## Growth-rate penalty from chlorine delivered by SnCl$_4$

**Student:** A GeSn layer grows from GeH$_4$ and SnCl$_4$ in hydrogen. Each tin atom that enters the film adds an atom, and its chlorine can take germanium away. How do I turn that into a growth rate?

**Lecturer:** With an atom balance. All rates here are numbers of atoms or molecules per unit area and unit time:

- $G_0$ is the gross rate at which GeH$_4$ deposits Ge, before any loss to chlorine.
- $E$ is the rate at which deposited Ge leaves again as GeCl$_2$.
- $N$ is the net rate at which Ge stays in the film.
- $S$ is the net rate at which Sn stays in the film.
- $G=N+S$ is the atomic growth rate.

The Sn fraction of the film is $x=S/G$, with $0\le x<1$.

**Student:** And the premises?

**Lecturer:** There are four.

1. Growth is steady. The film consists of Ge and Sn, and the amount of chlorine on the surface does not change with time.
2. Each incorporated Sn atom comes from one SnCl$_4$ molecule and leaves four Cl atoms on the surface. SnCl$_4$ whose tin is not incorporated leaves no chlorine behind.
3. A fraction $\phi$ of these Cl atoms leaves as GeCl$_2$ and the fraction $1-\phi$ leaves as HCl, with $0\le\phi\le1$.
4. Deposited Ge has no loss path other than GeCl$_2$. When two cases are compared, $G_0$ is the same in both.

### Germanium lost per tin atom

**Student:** Four chlorine atoms at fraction $\phi$ make $4\phi$. Is that the number of Ge atoms lost?

**Lecturer:** It is the number of Cl atoms that leave in GeCl$_2$. Each GeCl$_2$ molecule holds two of them and one Ge atom, so the number of Ge atoms lost per incorporated Sn is

$$\frac{4\phi}{2}=2\phi .$$

The other $4(1-\phi)$ Cl atoms form $4(1-\phi)$ HCl molecules. If their hydrogen is booked as H$_2$, the overall reaction per tin atom is

$$\mathrm{SnCl_4}+2\phi\,\mathrm{Ge}+2(1-\phi)\,\mathrm{H_2}\rightarrow \mathrm{Sn}+2\phi\,\mathrm{GeCl_2}+4(1-\phi)\,\mathrm{HCl}.$$

Chlorine balances because $4\phi+4(1-\phi)=4$. Hydrogen balances because both sides hold $4(1-\phi)$ atoms. Germanium balances with $2\phi$ atoms on each side.

**Student:** Some of that hydrogen could come from GeH$_4$ instead of H$_2$. Does that change the Ge count?

**Lecturer:** No. The Ge delivered by GeH$_4$ is already counted in $G_0$, whatever becomes of its hydrogen. The loss depends on the chlorine that leaves as GeCl$_2$, and premise 3 fixes that amount.

**Student:** Suppose I count product molecules instead, and a fraction $\psi$ of them is GeCl$_2$. Is $\psi$ the same as $\phi$?

**Lecturer:** Not in general, because GeCl$_2$ carries two Cl atoms and HCl carries one. Per product molecule there are $2\psi$ Cl atoms in GeCl$_2$ and $1-\psi$ in HCl, which gives

$$\phi=\frac{2\psi}{2\psi+1-\psi}=\frac{2\psi}{1+\psi}.$$

The two fractions coincide at 0 and at 1. Between these ends $1+\psi<2$, so $\phi>\psi$. The derivation uses $\phi$, the fraction of Cl atoms.

### The growth rate

**Student:** So the loss rate is $E=2\phi S$?

**Lecturer:** Yes, since tin is incorporated at the rate $S$ and each tin atom costs $2\phi$ Ge atoms. The net germanium rate is then

$$N=G_0-2\phi S .$$

Adding the tin gives

$$G=N+S=G_0+(1-2\phi)S .$$

**Student:** The tin rate is $x$ times the growth rate. Without chlorine loss I deposit at $G_0$, so I would put $S=xG_0$ and get $G=G_0[1+(1-2\phi)x]$. What is wrong with that?

**Lecturer:** The fraction $x$ refers to all atoms that stay in the film, so $S=xG$. With $S=xG_0$ the film would have the tin fraction

$$\frac{xG_0}{G_0[1+(1-2\phi)x]}=\frac{x}{1+(1-2\phi)x},$$

which differs from $x$ unless $x=0$ or $\phi=1/2$. Insert $S=xG$ instead:

$$G=G_0+(1-2\phi)xG .$$

Collect the terms in $G$:

$$G\,[1-(1-2\phi)x]=G_0 .$$

The bracket equals $1-x+2\phi x$. It is positive because $1-x>0$ and $2\phi x\ge0$, so we may divide by it:

$$\boxed{\,G=\frac{G_0}{1-(1-2\phi)x}\,}$$

**Student:** Can my estimate be repaired by repeating it? I would take the new $G$, correct the tin rate, and go round again.

**Lecturer:** It can. Start from $G^{(0)}=G_0$ and repeat

$$G^{(n+1)}=G_0+qG^{(n)},\qquad q=(1-2\phi)x .$$

After $n$ rounds

$$G^{(n)}=G_0\,(1+q+q^2+\dots+q^n).$$

Your estimate is the first round. Since $|1-2\phi|\le1$, we have $|q|\le x<1$. The geometric series therefore converges to $1/(1-q)$, and this is the boxed result.

### Where the penalty is

**Student:** Set $\phi=0$. The formula gives $G_0/(1-x)$, which is larger than $G_0$ for any $x>0$. How can this be called a penalty?

**Lecturer:** At $\phi=0$ all the chlorine leaves as HCl. No Ge is lost, and the tin atoms add to the film. Three cases show how the gain and the loss compete:

- At $\phi=0$, $G=G_0/(1-x)$. Each tin atom adds one atom to the film.
- At $\phi=1/2$, $G=G_0$. Two of the four Cl atoms remove one Ge atom, which cancels the added Sn atom.
- At $\phi=1$, $G=G_0/(1+x)$. Each tin atom costs two Ge atoms, a net loss of one.

For $x>0$ the growth rate thus falls below $G_0$ when $\phi>1/2$. The penalty from chlorine is a different comparison. It sets $G$ against the rate $G_{\rm H}=G_0/(1-x)$ of a film with the same $x$ whose chlorine all leaves as HCl:

$$P_x=1-\frac{G}{G_{\rm H}}=1-\frac{1-x}{1-x+2\phi x}=\frac{2\phi x}{1-x+2\phi x}.$$

For $x>0$ it is positive as soon as $\phi>0$.

With increasing tin fraction the growth rate rises above $G_0$ for $\phi<1/2$, stays at $G_0$ for $\phi=1/2$ and falls below it for $\phi>1/2$. The curves show $G/G_0$ from the boxed formula against $x$, each at a fixed $\phi$. The penalty $P_x$ is the drop from the curve for $\phi=0$ to another curve at the same $x$, divided by the height of the curve for $\phi=0$.

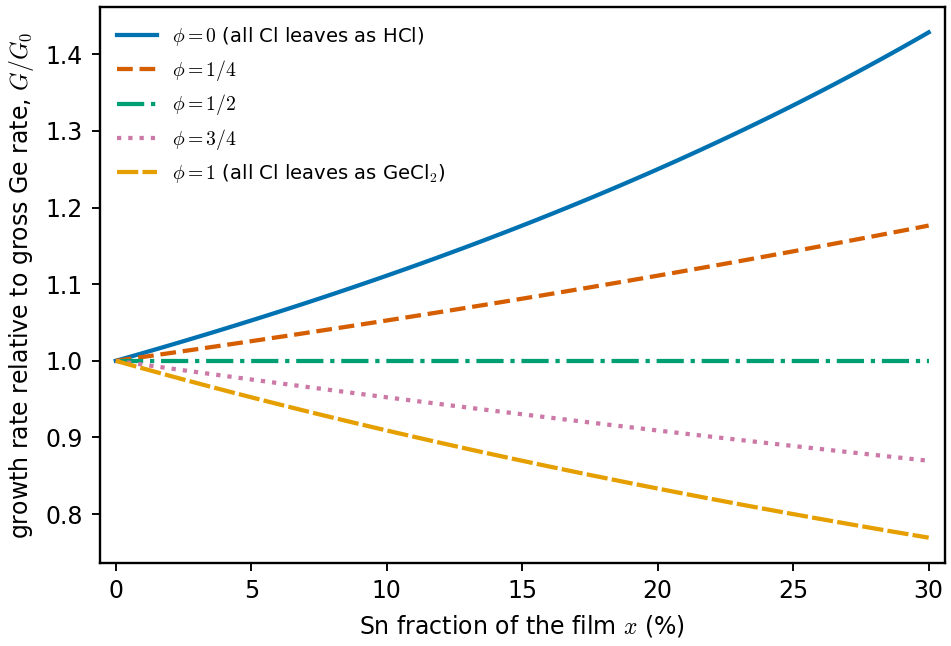

**Student:** Does that fraction have a direct meaning?

**Lecturer:** Yes. Divide the germanium loss by the gross deposition:

$$\frac{E}{G_0}=\frac{2\phi xG}{G_0}=\frac{2\phi x}{1-x+2\phi x}=P_x .$$

At fixed composition, the relative penalty is the share of deposited germanium that leaves again as GeCl$_2$. This follows because $N=(1-x)G$: at fixed $x$, the net germanium rate and the growth rate shrink by the same factor.

### What is held fixed

**Student:** In the reactor I could hold the tin rate instead of the composition. Then $\phi$ changes $x$ as well. Does the formula survive?

**Lecturer:** It does, provided $x$ is the fraction that results. Write $\sigma=S/G_0$. The balance before the substitution $S=xG$ gives

$$G=G_0[1+(1-2\phi)\sigma],\qquad x=\frac{S}{G}=\frac{\sigma}{1+(1-2\phi)\sigma}.$$

The condition $N>0$ requires $2\phi\sigma<1$. Putting this $x$ into the boxed formula returns the same $G$. At fixed $\sigma>0$ a larger $\phi$ lowers the denominator of $x$, so the film becomes richer in tin while it grows more slowly.

**Student:** Then the penalty should also depend on what I hold.

**Lecturer:** It does. At fixed tin rate the reference without germanium loss is $G_0+S$, and

$$P_S=1-\frac{G}{G_0+S}=\frac{2\phi S}{G_0+S}.$$

To express this through the film's actual composition, use $S/G_0=x/(1-x+2\phi x)$:

$$P_S=\frac{2\phi x}{(1-x+2\phi x)+x}=\frac{2\phi x}{1+2\phi x}.$$

For $x>0$ and $\phi>0$ its denominator is larger than that of $P_x$, so $P_S<P_x$. The slopes at fixed tin rate and at fixed composition are

$$\left(\frac{\partial G}{\partial\phi}\right)_S=-2S,\qquad
\left(\frac{\partial G}{\partial\phi}\right)_x=-\frac{2xG_0}{[1-(1-2\phi)x]^2}=-2S\,\frac{G}{G_0}.$$

In the second case the tin rate must follow the growth rate to keep $x$ constant.

### Two further objections

**Student:** Premise 2 looks fragile. What if some SnCl$_4$ drops two Cl atoms on the surface and its tin leaves as SnCl$_2$?

**Lecturer:** Then premise 2 has to be replaced. Let $m$ such molecules react for each incorporated Sn atom. The surface receives $4+2m$ Cl atoms per incorporated tin atom. If the fraction $\phi$ of all of them leaves as GeCl$_2$, the number of Ge atoms lost is

$$\frac{(4+2m)\phi}{2}=(2+m)\phi .$$

This number takes the place of $2\phi$ in the balance, and the same algebra gives

$$G=\frac{G_0}{1-[1-(2+m)\phi]x}.$$

Premise 2 is the case $m=0$, which restores the boxed result.

**Student:** And if I know $G_0$, $G$ and $x$ but not $\phi$?

**Lecturer:** Solve for it. From $G(1-x)+2\phi xG=G_0$ follows, for $x>0$,

$$\phi=\frac{G_0-(1-x)G}{2xG}.$$

The numerator is the germanium lost, since $(1-x)G=N$. The denominator is the loss that would occur if all the chlorine left as GeCl$_2$. The same $G_0$ must apply with and without SnCl$_4$ if it is taken from a run without tin; that is premise 4.

**Student:** I need a thickness per second, though, not atoms.

**Lecturer:** Let $\Omega(x)$ be the film's mean volume per atom, taken to depend on composition alone. In unit time a unit area gains $G$ atoms and hence the volume $\Omega G$, so the thickness rate is

$$v=\Omega(x)\,G .$$

At fixed $x$ the factor $\Omega$ cancels from ratios, and $P_x$ is also the relative penalty in thickness rate. At fixed tin rate the two films differ in $x$, so the ratio of their thickness rates also contains the ratio of their volumes per atom.

### Numerical illustration

**Student:** Let me try a film with 8 percent Sn from GeH$_4$ and SnCl$_4$ in hydrogen. What else do I need?

**Lecturer:** Three model parameters. Take an assumed gross rate $G_0$ of 2 × 10¹⁵ cm$^{-2}$ s$^{-1}$, an assumed chlorine fraction $\phi$ of 0.8, and an assumed mean volume per atom $\Omega$ of 0.024 nm$^3$. The results belong to this model.

**Student:** The denominator $1-(1-2\phi)x$ is 1.048. The growth rate is therefore 1.908 × 10¹⁵ cm$^{-2}$ s$^{-1}$, or 0.954 times $G_0$. It lies below $G_0$, as it must for $\phi>1/2$.

**Lecturer:** Now check the budget with $S=xG$, $E=2\phi S$ and an HCl rate of $4(1-\phi)S$.

| Quantity | Rate (cm$^{-2}$ s$^{-1}$) |
|---|---|
| Sn incorporated, $S$ | 1.527 × 10¹⁴ |
| Ge lost as GeCl$_2$, $E$ | 2.443 × 10¹⁴ |
| Ge retained, $N=G_0-E$ | 1.756 × 10¹⁵ |
| HCl released | 1.221 × 10¹⁴ |

**Student:** Retained Ge plus Sn gives $G$, and twice the GeCl$_2$ rate plus the HCl rate gives $4S$. With all the chlorine leaving as HCl at the same composition, the rate would be 2.174 × 10¹⁵ cm$^{-2}$ s$^{-1}$. The penalty $P_x$ is then 12.2 percent. At the same tin rate, $P_S$ is 11.3 percent.

**Lecturer:** The thickness rate $\Omega G$ is 0.458 nm/s. In this model the film grows 4.6 percent more slowly in atoms than the gross germanium deposition, while 12.2 percent of the deposited germanium leaves as GeCl$_2$. The incorporated tin makes up the difference.